# Voltage rise by plasma sweep-out: a two-zone model

When the gate of an n-channel IGBT turns off, an inductive load holds the current density $J$ constant. The device then gains voltage by clearing the electron–hole plasma from its drift layer. For a uniform plasma of hole density $p$, the sweep-out formula is

$$V_0(t)=\frac{N_0J^2t^2}{2\varepsilon q p^2},\qquad N_0=N+\frac{J}{qv_s}.$$

Here $N$ is the ionised donor density, $v_s$ the saturated hole speed, $\varepsilon$ the permittivity and $q$ the elementary charge. This page derives the formula from a model with two zones and one moving boundary, which can be solved in closed form.

## The model

Let $x$ run from the blocking junction into the n-type drift layer, of thickness $d$. $J$ and the field $F$ are magnitudes; both point towards the junction.

- **Swept zone, $0<x<W(t)$.** It holds donors $N$ and holes of density $p_s$, which move to the junction at $v_s$. The channel is closed, so there are no electrons.
- **Plasma zone, $W(t)<x<d$.** It is neutral, with hole density $p$ and electron density $p+N$. Its field is set to zero. Holes are at rest and electrons carry all of $J$; the collector takes up electrons and injects no holes.

Recombination, avalanche, the built-in voltage and the voltage across the p-body are left out. At $t=0$, $W=0$.

## Solution

**1. Boundary speed.** As the boundary advances at speed $u$, it releases $(p+N)u$ electrons per area and time. These carry the plasma current, so

$$u=\frac{J}{q(p+N)},\qquad W=ut.$$

**2. Holes in the swept zone.** The boundary uncovers $pu$ holes per area and time. Of these, $p_su$ fill the new slice of swept zone and $p_sv_s$ flow to the junction. Hence

$$p_s=\frac{pu}{v_s+u}.$$

This density is constant in space and time.

**3. Voltage.** Donors and holes are both positive, so their densities add: $N_{\rm eff}=N+p_s$. Poisson's equation with $F(W)=0$ gives

$$F=\frac{qN_{\rm eff}}{\varepsilon}(W-x),\qquad
V=\int_0^W F\,dx=\frac{qN_{\rm eff}u^2t^2}{2\varepsilon}.$$

**4. Current check.** The growing field adds a displacement current $\varepsilon\,\partial F/\partial t=qN_{\rm eff}u$. With the hole current, the total is

$$qp_sv_s+q(N+p_s)u=q(p+N)u=J,$$

the same as in the plasma.

## Comparison with the sweep-out formula

Inserting $u$ gives

$$V=\frac{N_{\rm eff}J^2t^2}{2\varepsilon q(p+N)^2}.$$

The quadratic law is therefore exact in this model. Two entries differ from $V_0$: $p+N$ replaces $p$, and $p_s$ replaces $J/(qv_s)$. With $\nu=N/p$ and $s=u/v_s$,

$$\frac{V}{V_0}=\frac{\nu+s/(1+s)}{(1+\nu)^2\,[\nu+(1+\nu)s]}.$$

The numerator lies between $(\nu+s)/(1+s)$ and $\nu+s$. The square bracket lies between $\nu+s$ and $(1+\nu)(\nu+s)$. Therefore

$$\frac{1}{(1+s)(1+\nu)^3}\le\frac{V}{V_0}\le\frac{1}{(1+\nu)^2}.$$

Both bounds tend to 1 for $\nu\to0$ and $s\to0$. The sweep-out formula is thus the limit of a dense plasma and a slow boundary.

## Numbers for a model IGBT

Take a model of a 20 kV 4H-SiC IGBT carrying 50 A/cm². The assumed parameters are:

- donor density $N$ = 10¹⁴ cm⁻³
- plasma density $p$ = 10¹⁶ cm⁻³
- hole speed $v_s$ = 10⁷ cm/s
- relative permittivity 10
- drift-layer thickness $d$ = 180 µm

The boundary speed is 3.09 × 10⁴ cm/s and the swept holes have density 3.08 × 10¹³ cm⁻³, so $N_{\rm eff}$ = 1.31 × 10¹⁴ cm⁻³.

| Time (ns) | $W$ (µm) | $V$, model (kV) | $V_0$, formula (kV) |
|---|---|---|---|
| 300 | 92.7 | 1.02 | 1.04 |
| 583 | 180 | 3.83 | 3.92 |

At both times $V/V_0$ = 0.9773, between the bounds 0.9676 and 0.9803.

The second row is punch-through, $W=d$, where the plasma is used up and the quadratic law ends. For a supply of 10 kV, this happens before the device voltage reaches the supply voltage.

The plasma density $p$ is varied in the plot of $V/V_0$ and its two bounds, with $J$ = 50 A/cm², $N$ = 10¹⁴ cm⁻³ and $v_s$ = 10⁷ cm/s held fixed. The ratio and both bounds rise towards 1 as the plasma becomes denser. At the left edge, where $p=N$, the model gives only 0.22 of the voltage from the sweep-out formula.

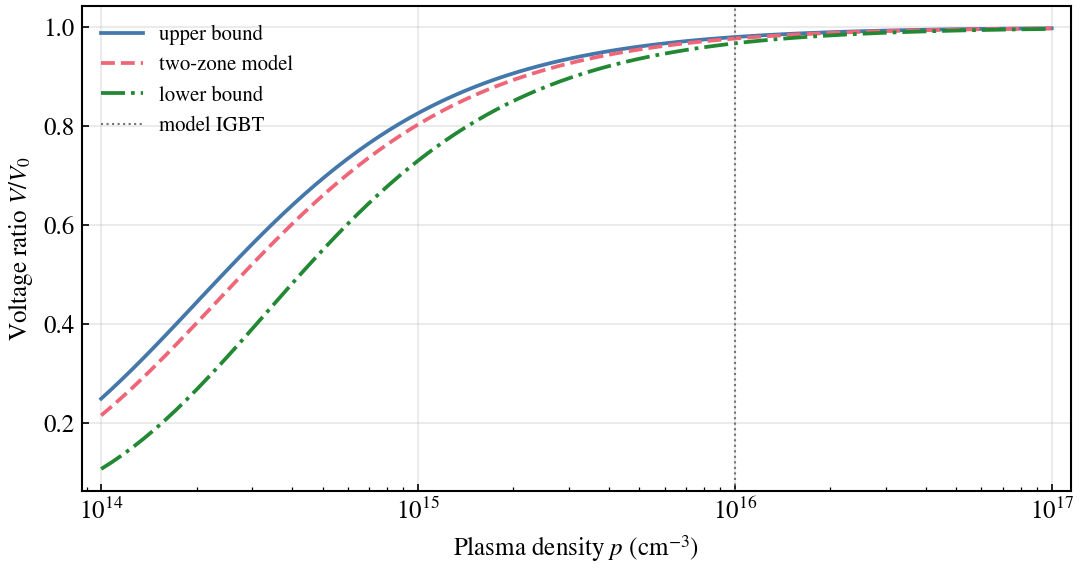

## If the collector still injects holes

Now let holes carry a fixed share $h$ of the plasma current, supplied by the collector, with the plasma still uniform. Electrons carry $(1-h)J$, so step 1 becomes

$$u_h=\frac{(1-h)J}{q(p+N)}.$$

The supplied holes join those uncovered by the boundary:

$$p_{s,h}=\frac{hJ/q+pu_h}{v_s+u_h}.$$

In the limit $N/p\to0$, $u_h/v_s\to0$, the density $p_{s,h}$ tends to $J/(qv_s)$ and the voltage becomes

$$V_h\to(1-h)^2V_0.$$

Hole injection slows the boundary and stretches the time to punch-through by $1/(1-h)$. For an assumed $h$ = 0.25, the full two-zone expression gives 0.572 kV at 300 ns, and punch-through moves to 777 ns.

The formula for $V_0$ thus carries the premise $h=0$. When using it for an IGBT with hole injection, replace $J^2$ by $(1-h)^2J^2$ and leave $N_0$ unchanged.